Dose expelled into the surface spike: the steady-state assumption

Problem

A silicon layer implanted with indium is melted and resolidifies behind a planar front moving at V = 3 m/s. A steady front carries the excess solute

Q∞ = C₀(1 − k)D/(kV)

per unit area, and this excess is left near the surface if the surface is impermeable. Examine the assumption that the front has reached its steady state.

(a) Show where the assumption enters.
(b) Solve the problem without it.
(c) Find the first correction and bound the remainder.
(d) Find the leading effect of the surface on the approaching front.
(e) Evaluate the correction for a model of the implanted layer.

Premises and notation

1. At time t = 0 the melt extends from the surface to a depth L and holds the solute at a uniform number density C₀. The implanted dose is Φ = C₀L.

2. The front is planar and moves toward the surface at constant speed V from t = 0. It has travelled the distance x = Vt at time t. Solid and liquid have the same density, and the liquid is at rest.

3. The solute diffuses with a constant coefficient D in the liquid and does not move in the solid.

4. The solid forms with the concentration Cₛ = kCᵢ, where Cᵢ is the concentration in the liquid at the front. The constant k is the partition coefficient at the speed V, so it includes solute trapping. We take 0 < k < 1/2.

5. No solute crosses the surface. The near-surface region is the outer layer of thickness w, and the spike dose is the solute per unit area that this layer finally holds in excess of C₀w. The front reaches the layer after a run X = L − w. During this run the liquid ahead is treated as unbounded; part (d) examines this step.

The diffusion length of the moving front is ℓ = D/V.

Solution

(a) Where the steady state enters

Let z be the distance ahead of the front. In the frame of the front the concentration C(z, t) in the liquid obeys

∂C/∂t = D ∂²C/∂z² + V ∂C/∂z,   (1)

with C → C₀ far ahead. The front rejects solute at the rate V(Cᵢ − Cₛ) per unit area, and diffusion carries it away:

−D ∂C/∂z = (1 − k)VCᵢ at z = 0.   (2)

The excess carried by the front is

Q = ∫₀^∞ (C − C₀) dz.   (3)

Integrate (1) over z and insert (2). This gives dQ/dt = (1 − k)VCᵢ + V(C₀ − Cᵢ), or

dQ/dx = C₀ − Cₛ.   (4)

The front gains what the solid behind it lacks. The total amount of solute is fixed, and the solid does not change once it has formed. The excess finally left in the outer layer therefore equals the deficit of the solid below it. Since Q(0) = 0,

spike dose = ∫₀^X (C₀ − Cₛ) dx = Q(X).   (5)

Equations (1) to (5) make no use of a steady state. The assumption enters when the left side of (1) is set to zero. The solution is then

C − C₀ = (Cᵢ − C₀) exp(−z/ℓ).

Condition (2) becomes Cᵢ − C₀ = (1 − k)Cᵢ, so that Cᵢ = C₀/k and Cₛ = C₀. The integral (3) is

Q∞ = (C₀/k − C₀)ℓ = C₀(1 − k)D/(kV).   (6)

The stated result thus replaces Q(X) in (5) by Q∞. By premise 1, however, the front starts with Q = 0 and first deposits solid at the concentration kC₀. It has to collect its excess from the solid it forms, and we must find the length of run that this takes.

(b) Solution with the time derivative kept

Introduce

ξ = z/ℓ,   τ = x/ℓ = V²t/D,   u = (C − C₀)/C₀.

Equations (1) and (2) become

∂u/∂τ = ∂²u/∂ξ² + ∂u/∂ξ,   (7)

−∂u/∂ξ = (1 − k)(1 + u) at ξ = 0,   (8)

with u = 0 at τ = 0 and u → 0 for ξ → ∞.

Take the Laplace transform û(ξ, s) = ∫₀^∞ u exp(−sτ) dτ. The solution of the transformed equation (7) that decays ahead of the front is û = A exp(−pξ), where

p² − p = s,   p = 1/2 + √(s + 1/4).

The square root is the principal one, with non-negative real part. Condition (8) reads pA = (1 − k)(1/s + A), and hence

A = (1 − k)/[s(p − 1 + k)].

The integral of û over ξ is A/p. The steady value of Q/(C₀ℓ) is (1 − k)/k, so the ratio Q/Q∞ has the transform

F(s) = k/[s p (p − 1 + k)].   (9)

To invert it, close the inversion contour to the left. The large arcs contribute nothing in the limit, because F falls as 1/s². The factor p has no zero, since its real part is at least 1/2. There remain two poles and a branch cut.

The pole at s = 0. Here p = 1 and the residue is 1. This term is the steady result (6).

The pole at p = 1 − k. It requires √(s + 1/4) = 1/2 − k, which the principal root can satisfy because k < 1/2. It lies at s = −k(1 − k), where ds/dp = 2p − 1 = 1 − 2k. The residue of F is

k(1 − 2k)/[−k(1 − k)(1 − k)] = −(1 − 2k)/(1 − k)².

The cut s < −1/4. On its upper side put s = −1/4 − y² with y > 0, so that p = 1/2 + iy. With the abbreviation a = 1/2 − k,

Im F = k²y/[(y² + 1/4)²(y² + a²)].

The cut contributes −(1/π) ∫₀^∞ (Im F) exp(sτ) 2y dy.

Adding the three parts gives

Q/Q∞ = 1 − P − B,   (10)

P = [(1 − 2k)/(1 − k)²] exp[−k(1 − k)τ],   (11)

B = (2k²/π) exp(−τ/4) ∫₀^∞ y² exp(−y²τ) dy/[(y² + 1/4)²(y² + a²)].   (12)

At τ = 0 the integral in (12) equals π/[2(1 − k)²], so B = k²/(1 − k)². Then P + B = 1 and Q = 0, as the initial condition demands.

(c) The first correction and the remainder

Both P and B are positive. The integral in (12) decreases with τ, so its value at τ = 0 supplies a bound:

0 < B ≤ [k²/(1 − k)²] exp(−τ/4).   (13)

Because 1/4 − k(1 − k) = a², it follows that

B/P ≤ [k²/(1 − 2k)] exp(−a²τ).

The cut term dies out faster than the pole term, and P is the first correction for a long run. The spike dose becomes

Q(X) ≈ Q∞ {1 − [(1 − 2k)/(1 − k)²] exp(−X/λ)},   (14)

λ = ℓ/[k(1 − k)] = D/[k(1 − k)V].   (15)

Expression (14) exceeds the full result (10) by Q∞B, which is bounded by (13).

The length λ can be checked against the balance (4). The slow part of u has the shape exp[−(1 − k)ξ]. If its amplitude at the front is U, it holds the amount U/(1 − k) and passes kU to the solid per unit of τ. The ratio of loss to content is k(1 − k), which is the decay rate in (11).

Three consequences follow.

First, Q(X) < Q∞ for every finite run. The steady formula overestimates the spike dose.

Second, the run has to be compared with λ. The steady layer has the thickness ℓ, but λ/ℓ = 1/[k(1 − k)] is greater than 4 and grows as 1/k for small k. A melt can be many diffusion lengths deep and still leave the front well short of its steady load.

Third, P and B are sums of decaying exponentials with positive weights, so Q(x) is increasing and concave. Its initial slope is (1 − k)C₀ by (4), and therefore

Q(X) < (1 − k)C₀X.   (16)

For X < ℓ/k the steady value (6) exceeds this limit. It then assigns to the spike more solute than the front can have collected.

Differentiating (14) and using (4) gives the solid left behind, to the same order:

Cₛ(x) ≈ C₀[1 − (1 − 2k) exp(−x/λ)].   (17)

The excess that the front has yet to collect after a run X is the deficit C₀ − Cₛ integrated from X to infinity.

(d) Effect of the surface on the approaching front

Let ω = (L − x)/ℓ be the scaled distance still to go, so that dω/dτ = −1 and the surface lies at ξ = ω. The steady profile u = [(1 − k)/k] exp(−ξ) has a gradient there, which an impermeable surface does not allow. Add to it

δu = [(1 − k)/k] [exp(ξ − 2ω) + r exp(−2ξ − 2ω)].

Each of the two terms satisfies (7). The first is the mirror image of the steady profile and cancels its gradient at ξ = ω. The second restores condition (8), which requires 2r − 1 = (1 − k)(1 + r), or

r = (2 − k)/(1 + k).

The second term leaves a gradient of order exp(−4ω) at the surface. Its own mirror image reaches the front at order exp(−6ω), so δu is the leading change at the front.

Since 1 + r = 3/(1 + k), the concentration in the solid rises by

δCₛ = 3C₀[(1 − k)/(1 + k)] exp(−2ω).

Integrating this over the approach, that is over ω from w/ℓ to infinity, gives the extra solute deposited below the outer layer. As a fraction of Q∞ it is

S = [3k/(2(1 + k))] exp(−2w/ℓ).   (18)

The effect of the surface on a steady front thus falls off over the length ℓ/2, whereas the memory of the start falls off over λ.

(e) Size for indium in silicon at 3 m/s

Take a dose Φ = 1.5 × 10¹⁵ cm⁻² and count the outer w = 60 nm as the near-surface region. The model has three assumed parameters: the diffusion coefficient in the melt, D = 6.0 × 10⁻⁴ cm²/s; the partition coefficient at this speed, k = 0.15; and the depth of the uniformly doped melt, L = 300 nm. The numbers below are results of this model.

The concentration and the lengths are

C₀ = Φ/L = 5.00 × 10¹⁹ cm⁻³,
ℓ = 20 nm,
λ = 157 nm,
X = 240 nm.

The run is τ = 12 diffusion lengths, but X/λ is 1.53. The steady formula (6) gives

Q∞ = 5.67 × 10¹⁴ cm⁻²,

which is 37.8% of the implanted dose. The first correction (11) is

P = 0.210.

The remainder (12) is B = 3.4 × 10⁻⁴, within the bound 0.0016 set by (13). The surface term (18) is S = 4.8 × 10⁻⁴. Each of them is less than one hundredth of P. From (10) the spike dose is

Q(X) = 4.48 × 10¹⁴ cm⁻²,

or 29.8% of the implanted dose. By (17), the solid formed at the end of the run has reached 0.85 C₀.

With the same D, k and V, other lengths of run give:

X (nm) | P | B | Q/Q∞
60 | 0.661 | 0.0075 | 0.332
120 | 0.451 | 0.0025 | 0.547
240 | 0.210 | 3.4 × 10⁻⁴ | 0.790
480 | 0.0454 | 8.9 × 10⁻⁶ | 0.955
960 | 0.00213 | 1.0 × 10⁻⁸ | 0.998

The first two runs are shorter than ℓ/k = 133 nm, so for them the steady formula violates (16).

To bring P down to a chosen fraction ε, equation (11) requires the run

X = λ ln[(1 − 2k)/((1 − k)²ε)].

For ε = 5% this is 465 nm, corresponding to a melt depth of 525 nm.

The size of the correction depends on the assumed k through λ. For the original run of 240 nm, the shortfall P + B is 56% with an assumed k = 0.05 and 6.8% with an assumed k = 0.3.

The spike dose climbs toward its steady value the more slowly the smaller k is, as the curves of Q/Q∞ from (10) against the run X show for k = 0.05, 0.15 and 0.3 at fixed ℓ = 20 nm. At the marked run of 240 nm, only the front with the largest k is close to its steady load. The approximation (14), drawn for k = 0.15, lies above the full result by 0.031 at X = 0 and merges with it within a few diffusion lengths.

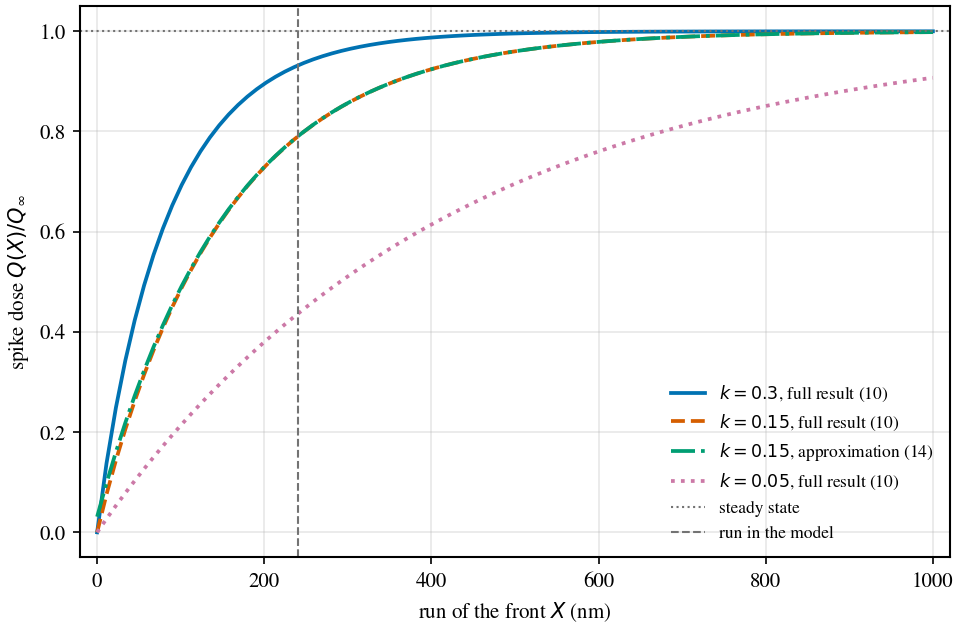

The correction also affects a partition coefficient deduced from the spike dose. Solving the steady formula (6) for k, with Q(X) in place of Q∞, gives the apparent value

k′ = 1/[1 + Q(X)/(C₀ℓ)].

Since Q(X) < Q∞, this is larger than k. In the model k′ = 0.183, against the true k = 0.15, so the unfinished transient would be read as additional solute trapping.

Under premises 1 to 5 and with the assumed parameters, dropping the steady-state assumption lowers the spike dose at 3 m/s by 21.0%, about a fifth, from 5.67 × 10¹⁴ cm⁻² to 4.48 × 10¹⁴ cm⁻².